Dear colleague,

The first calculation in this letter is **wrong**. It builds the DFT+DMFT charge density from band occupations alone, and it predicts that the correlation correction shrinks a breathing distortion in a model where that correction enlarges it.

## Conventions and model

Set $k_B=1$ and count energies per cell. The Kohn–Sham Hamiltonian $H_{KS}$ is the kinetic energy plus a local potential $v$, with eigenstates $\psi_{nk}$, eigenvalues $\varepsilon_{nk}$ and Fermi occupations $f_{nk}$. The operator $P$ projects onto orthonormal correlated orbitals. From their local self-energy $\Sigma$ we subtract the double-counting potential, $\tilde\Sigma=\Sigma-V_{DC}$. At fermionic Matsubara frequency $\omega$, the lattice Green function $G$, its local part $g$ and the density matrix $N$ obey

$$G^{-1}=i\omega+\mu-H_{KS}-P^\dagger\tilde\Sigma P,\qquad g=PGP^\dagger,\qquad N_{nn'}(k)=T\sum_\omega e^{i\omega0^+}G_{nn'}(k,i\omega).\tag{1}$$

The symbol $\sum_k$ means the zone average and the spin sum. Tr runs over all states and includes $T\sum_\omega e^{i\omega0^+}$. The total energy, which I derive in the mended part, is

$$E=E_{DFT}[\rho]-\sum_{kn}f_{nk}\varepsilon_{nk}+\mathrm{Tr}(H_{KS}G)+\tfrac12\mathrm{Tr}(\Sigma g)-E_{DC},\tag{2}$$

$$E_{DFT}[\rho]=\sum_{kn}f_{nk}\varepsilon_{nk}+\int(v_{ion}-v)\rho+E_{Hxc}[\rho]+E_{ii}.$$

Here $v_{ion}$ is the ionic potential, $E_{Hxc}$ the Hartree and exchange-correlation energy, $E_{ii}$ the ion–ion energy and $E_{DC}$ the double-counting energy.

For the breathing distortion in your LuNiO$_3$ problem I use a model, and every number below belongs to the model, not to the compound. Octahedra on sublattice A have their bonds lengthened by $Q$, and those on B have them shortened by $Q$. Each site has one orbital, and each cell holds two electrons in a spin-symmetric state at $T\to0$. The basis does not depend on $Q$, and $P=1$. Pauli matrices $\tau$ act on the pair (A, B). The site occupations are $1\pm m_\rho$ when read from $\rho$, and $n_{A,B}=1\pm m$ when read from $g$. The following forms and values are all assumed:

- The hopping is $t_k\tau_x$, with $t_k$ uniformly distributed between 0 and $w$ = 1.5 eV. Brackets $\langle\cdots\rangle$ denote the average over $t$.
- The ionic potential is $v_{ion}=-\lambda Q\tau_z$, with $\lambda$ = 5 eV/Å.
- The lattice energy is $E_{ii}=\kappa Q^2/2$, with $\kappa$ = 50 eV/Å².
- The density functional is $E_{Hxc}=Wm_\rho^2$, with $W$ = 0.5 eV.
- The on-site interaction is $Un_\uparrow n_\downarrow$, with $U$ = 0.6 eV. The impurity problem is solved in the static Hartree–Fock approximation, $\Sigma_i=Un_i/2$.
- The double counting is $E_{DC}=\frac U2\sum_i n_i(n_i-1)$, so that $V_{DC,i}=U(n_i-\frac12)$.

These give $\tilde\Sigma=-\frac12Um\,\tau_z$ and $\frac12\mathrm{Tr}(\Sigma g)-E_{DC}=\frac12U(1-m^2)$. With $\mu=0$,

$$H_{KS}=t\tau_x-\Delta\tau_z,\qquad H_{KS}+\tilde\Sigma=t\tau_x-D\tau_z,\qquad \Delta=\lambda Q-Wm_\rho,\qquad D=\Delta+\tfrac12Um.\tag{3}$$

For the distorted state I take the branch $D\ge\Delta>0$ and write $a=\sqrt{t^2+\Delta^2}$ and $b=\sqrt{t^2+D^2}$. The Kohn–Sham bands lie at $\pm a$ and the poles of $G$ at $\pm b$, so the gap is $2D$. Filling the lower pole gives, per spin,

$$N=\frac12\left(1-\frac{t\tau_x-D\tau_z}{b}\right),\qquad m=\left\langle\frac Db\right\rangle=\frac Dw\,\mathrm{arsinh}\frac wD.\tag{4}$$

Since $\int v_{ion}\rho=-2\lambda Qm_\rho$, the Hellmann–Feynman force on the breathing coordinate is

$$F=2\lambda m_\rho-\kappa Q.\tag{5}$$

## The wrong attempt

The band term in (2) is $\mathrm{Tr}(H_{KS}G)=\sum_{kn}\varepsilon_{nk}N_{nn}(k)$, which contains no off-diagonal element of $N$. The attempt concludes that correlations act by changing $f_{nk}$ into $N_{nn}(k)$, and it writes

$$\rho(\mathbf r)=\sum_{kn}N_{nn}(k)\,|\psi_{nk}(\mathbf r)|^2\qquad\textbf{(wrong)}.\tag{6}$$

Everything else stays as it is. In particular, $g$ is still computed from the full $G$.

Define angles by $\tan\theta=\Delta/t$ and $\tan(\theta+\delta)=D/t$, so that

$$\cos\delta=\frac{t^2+\Delta D}{ab},\qquad \sin\delta=\frac{t(D-\Delta)}{ab}.$$

The lower and upper Kohn–Sham states have $\tau_z$ expectation values $\sin\theta$ and $-\sin\theta$. By (4) their occupations are $N_{--}=\cos^2(\delta/2)$ and $N_{++}=\sin^2(\delta/2)$. Equation (6) therefore yields

$$m_\rho=\langle\sin\theta\cos\delta\rangle=\frac\Delta w\left[\mathrm{arsinh}\frac wD+\sqrt{\frac{D-\Delta}{D+\Delta}}\,\arctan\frac{w\sqrt{D^2-\Delta^2}}{\Delta\sqrt{w^2+D^2}}\right]\qquad\textbf{(wrong)}.\tag{7}$$

A chosen $D$ fixes $m$ through (4), $\Delta$ through (3), $m_\rho$ through (7), and finally $Q$ through (3). This traces the self-consistent branch.

Now relax the structure. Put $\Lambda=2\lambda^2/\kappa$, which is 1 eV and exceeds $W$. The condition $F=0$ means $Q=2\lambda m_\rho/\kappa$ and $\Delta=(\Lambda-W)m_\rho$, so

$$(\Lambda-W)\left\langle\frac{\cos\delta}{a}\right\rangle=1.$$

For $U=0$, which is plain DFT, $\delta$ vanishes. The solution is then $\Delta_0=w/\sinh[w/(\Lambda-W)]$, with a distortion $Q_0$ = 0.0599 Å. For $U>0$ we have $\cos\delta<1$, and the equation requires $\Delta<\Delta_0$. Because $Q$ is proportional to $\Delta$ at zero force, the distortion decreases.

**The wrong answer** is $Q$ = 0.0553 Å, smaller than the plain DFT value.

## The symptom

The converged solution gives two values for one charge. The density has $m_\rho$ = 0.277, while the local Green function has $m$ = 0.433. With $P=1$ both describe the occupation of the same orbital, so their difference $x=m-m_\rho$ ought to vanish.

The force also fails to be the slope of the energy. In the model $\mathrm{Tr}(H_{KS}G)=K-2\Delta m$, where the hopping energy is

$$K=-2\left\langle\frac{t^2}{b}\right\rangle=Dm-\sqrt{w^2+D^2}.$$

Insert this and $\int v\rho=-2\Delta m_\rho$ into (2), and eliminate $\Delta$ with (3):

$$E=\mathcal E(m,Q)-Wx^2,\qquad \mathcal E=K-2\lambda Qm+Wm^2+\tfrac12U(1-m^2)+\tfrac12\kappa Q^2.\tag{8}$$

From $dK/dD=2D\langle t^2/b^3\rangle$ and $dm/dD=\langle t^2/b^3\rangle$ follows $dK/dm=2D$. With (3) this gives $\partial\mathcal E/\partial m=2Wx$, and along the self-consistent branch

$$\frac{dE}{dQ}=\kappa Q-2\lambda m+2Wx\frac{dm_\rho}{dQ}.$$

Comparison with (5) leaves

$$-\frac{dE}{dQ}-F=2x\frac{d\Delta}{dQ}.\tag{9}$$

At the supposedly relaxed structure $F$ is zero, yet $-dE/dQ$ is 0.926 eV/Å. The same calculation has its energy minimum at $Q$ = 0.116 Å. You can thus expose the error without knowing the right answer: compute the energy at two neighbouring distortions and compare the difference quotient with the force. Tighter convergence cannot remove the mismatch, because (9) holds at full self-consistency.

## The faulty line

The fault is (6). The operator $H_{KS}$ is diagonal in the band basis, but the density operator at a point $\mathbf r$ need not be. The density belonging to $G$ is

$$\rho_G(\mathbf r)=\sum_k\sum_{nn'}\psi_{nk}(\mathbf r)\,N_{nn'}(k)\,\psi^*_{n'k}(\mathbf r).\tag{10}$$

By orthogonality the terms with $n\ne n'$ integrate to zero over the cell. They move charge within the cell, so a check of the total electron number cannot detect their loss.

To see what they carry, expand (1) to first order in $\tilde\Sigma$ at fixed $\mu$. For a static $\tilde\Sigma$ the frequency sum gives

$$N_{nn'}-f_n\delta_{nn'}=(P^\dagger\tilde\Sigma P)_{nn'}\,\frac{f_n-f_{n'}}{\varepsilon_n-\varepsilon_{n'}}.$$

On the diagonal the quotient becomes $df/d\varepsilon$, which vanishes as $T\to0$ when $\mu$ lies in a gap. Under these conditions the whole first-order correction sits in elements between filled and empty bands, and (6) discards it.

In the model, choose the phases so that the interband element of $\tau_z$ is $\cos\theta$. Then $N_{+-}=N_{-+}=\frac12\sin\delta$, and the discarded imbalance is

$$x=\langle\cos\theta\sin\delta\rangle=\frac{Um}{2}\left\langle\frac{t^2}{a^2b}\right\rangle.$$

Adding it to (7) gives $\langle\sin(\theta+\delta)\rangle=m$, which restores the agreement of the two charges.

## The mended derivation

Here $\Sigma$ may depend on frequency. Let $\Phi[g]$ be the Luttinger–Ward functional of the local two-body interaction, with $\delta\Phi=\mathrm{Tr}(\Sigma\,\delta g)$, and let $\delta E_{DC}=\mathrm{Tr}(V_{DC}\,\delta g)$. I take the interaction parameters to be fixed when atoms move, and $E_{Hxc}$ and $E_{DC}$ to have no explicit temperature dependence. The projector may depend on the atomic positions, but not on $v$ or $\rho$. For $N_e$ electrons per cell the free-energy functional is

$$\mathcal F=-\mathrm{Tr}\ln(-G^{-1})+\mu N_e+\int(v_{ion}-v)\rho+E_{Hxc}[\rho]+E_{ii}+\Phi[g]-E_{DC}[g]-\mathrm{Tr}(\tilde\Sigma g).$$

Treat $\rho$, $v$, $g$, $\tilde\Sigma$ and $\mu$ as independent, with $G$ defined by the first relation in (1). The first term varies by $-\mathrm{Tr}(G\,\delta G^{-1})$, so stationarity gives five conditions:

- Varying $\rho$ gives $v=v_{ion}+\delta E_{Hxc}/\delta\rho$.
- Varying $g$ gives $\tilde\Sigma=\Sigma-V_{DC}$.
- Varying $\tilde\Sigma$ gives $g=PGP^\dagger$.
- Varying $\mu$ gives $\mathrm{Tr}\,G=N_e$.
- Varying $v$ gives $\rho=\rho_G$, the full expression (10).

When all five hold, the total derivative of $\mathcal F$ with respect to a parameter equals its explicit derivative.

For the energy, multiply the kinetic operator and all potential and interaction energies by a factor $s$. Dimensional scaling gives $\mathcal F(s,T)=s\mathcal F(1,T/s)$, so at $s=1$ we have $\partial_s\mathcal F=\mathcal F-T\partial_T\mathcal F=E$. The kinetic operator contributes $\mathrm{Tr}(H_{KS}G)-\int v\rho$ to this derivative. The terms linear in $s$ contribute $\int v_{ion}\rho+E_{Hxc}+E_{ii}-E_{DC}$. A diagram of $\Phi$ with $j$ interactions has $2j$ lines $g$, so $\partial_s\Phi=\frac12\mathrm{Tr}(\Sigma g)$. The sum of these contributions is (2).

For the force $F=-d\mathcal F/dR$ on an atomic coordinate $R$, allow a basis that moves with the atoms and has overlap matrix $S$. In (1), $i\omega+\mu$ then becomes $(i\omega+\mu)S$. The explicit derivative is

$$F=-\frac{\partial E_{ii}}{\partial R}-\int\rho\,\frac{\partial v_{ion}}{\partial R}-\mathrm{Tr}\left[G\left(\frac{\partial H_{KS}}{\partial R}-(i\omega+\mu)\frac{\partial S}{\partial R}\right)\right]-\mathrm{Tr}\left[G\,\frac{\partial(P^\dagger\tilde\Sigma P)}{\partial R}\right].\tag{11}$$

The function $v(\mathbf r)$ and the local matrix $\tilde\Sigma(i\omega)$ are held fixed in these derivatives. The first two terms are the Hellmann–Feynman force, the third is the Pulay force of the moving basis, and the last comes from the moving projector. In the model the last two vanish and $\mathcal F=E$, so (11) reduces to (5).

The wrong density (6) satisfies the first four conditions and breaks the fifth. The chain rule then leaves an extra term:

$$-\frac{d\mathcal F}{dR}-F=-\int(\rho_G-\rho)\,\frac{dv}{dR}.$$

This holds for a frequency-dependent self-energy too. In the model $\rho_G-\rho$ is $\pm x$ on the two sites and $v=-\Delta\tau_z$, which reproduces (9).

## The size of the error

With the full density, $m_\rho=m$. Zero force now means $D=(\Lambda-W+U/2)\,m$, and (4) and (8) give

$$D_*=\frac{w}{\sinh\dfrac{w}{\Lambda-W+U/2}},\qquad Q_*=\frac{2\lambda D_*}{\kappa(\Lambda-W+U/2)},\qquad E(Q_*)-E_0=w-\sqrt{w^2+D_*^2}.$$

The reference $E_0=U/2-w$ is the energy at $Q=0$ and $m=m_\rho=0$. The gap parameter $D_*$ increases with $U$, and $m$ increases with $D$. Hence $Q_*=2\lambda m/\kappa$ increases with $U$.

| Calculation | $Q$ (Å) | $m_\rho$ | $m$ | Gap $2D$ (eV) | $E-E_0$ (meV) |
|---|---|---|---|---|---|
| Plain DFT, $U=0$ | 0.0599 | 0.299 | 0.299 | 0.299 | −7.45 |
| Wrong density, zero of force | 0.0553 | 0.277 | 0.433 | 0.537 | −45.5 |
| Wrong density, energy minimum | 0.116 | 0.487 | 0.619 | 1.05 | −78.7 |
| Mended | 0.118 | 0.589 | 0.589 | 0.942 | −72.3 |

The slip enters energy and force at different orders. At fixed $Q$ the curvature $\mathcal E''=\partial^2\mathcal E/\partial m^2=2\,dD/dm+2W-U$ is positive, since $W>U/2$. The relation $\partial\mathcal E/\partial m=2Wx$ displaces $m$ from the minimum by $2Wx/\mathcal E''$ to first order in $x$. By (8) the energy error is then of second order in $x$, whereas by (5) the force error is of first order, $-2\lambda x(1-2W/\mathcal E'')$.

At the true equilibrium $Q_*$, the full wrong calculation misses the energy by 6.4 meV and reports a force of −0.97 eV/Å where there should be none. Relaxing with that force makes the distortion 53% too small and the gap 43% too small. The correlation correction to the distortion comes out as −0.0046 Å, while the model's correct value is +0.058 Å: the dropped off-diagonal elements reverse its sign.

The force on the breathing coordinate is plotted against $Q$ for plain DFT and for the wrong and mended densities at $U$ = 0.6 eV, with the other parameters as assumed above. With the wrong density, $F$ from (5) crosses zero at 0.0553 Å, below the plain DFT value of 0.0599 Å, while $-dE/dQ$ from the same calculation stays positive up to 0.116 Å. With the full density the two are a single curve, which crosses zero at $Q_*$ = 0.118 Å.

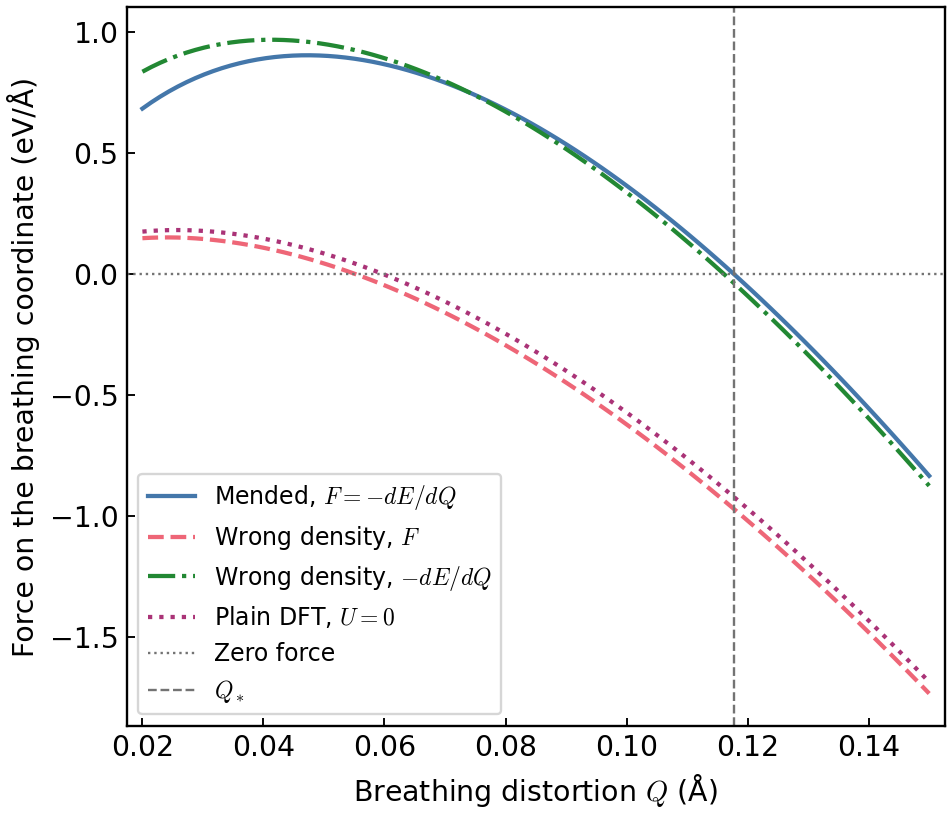

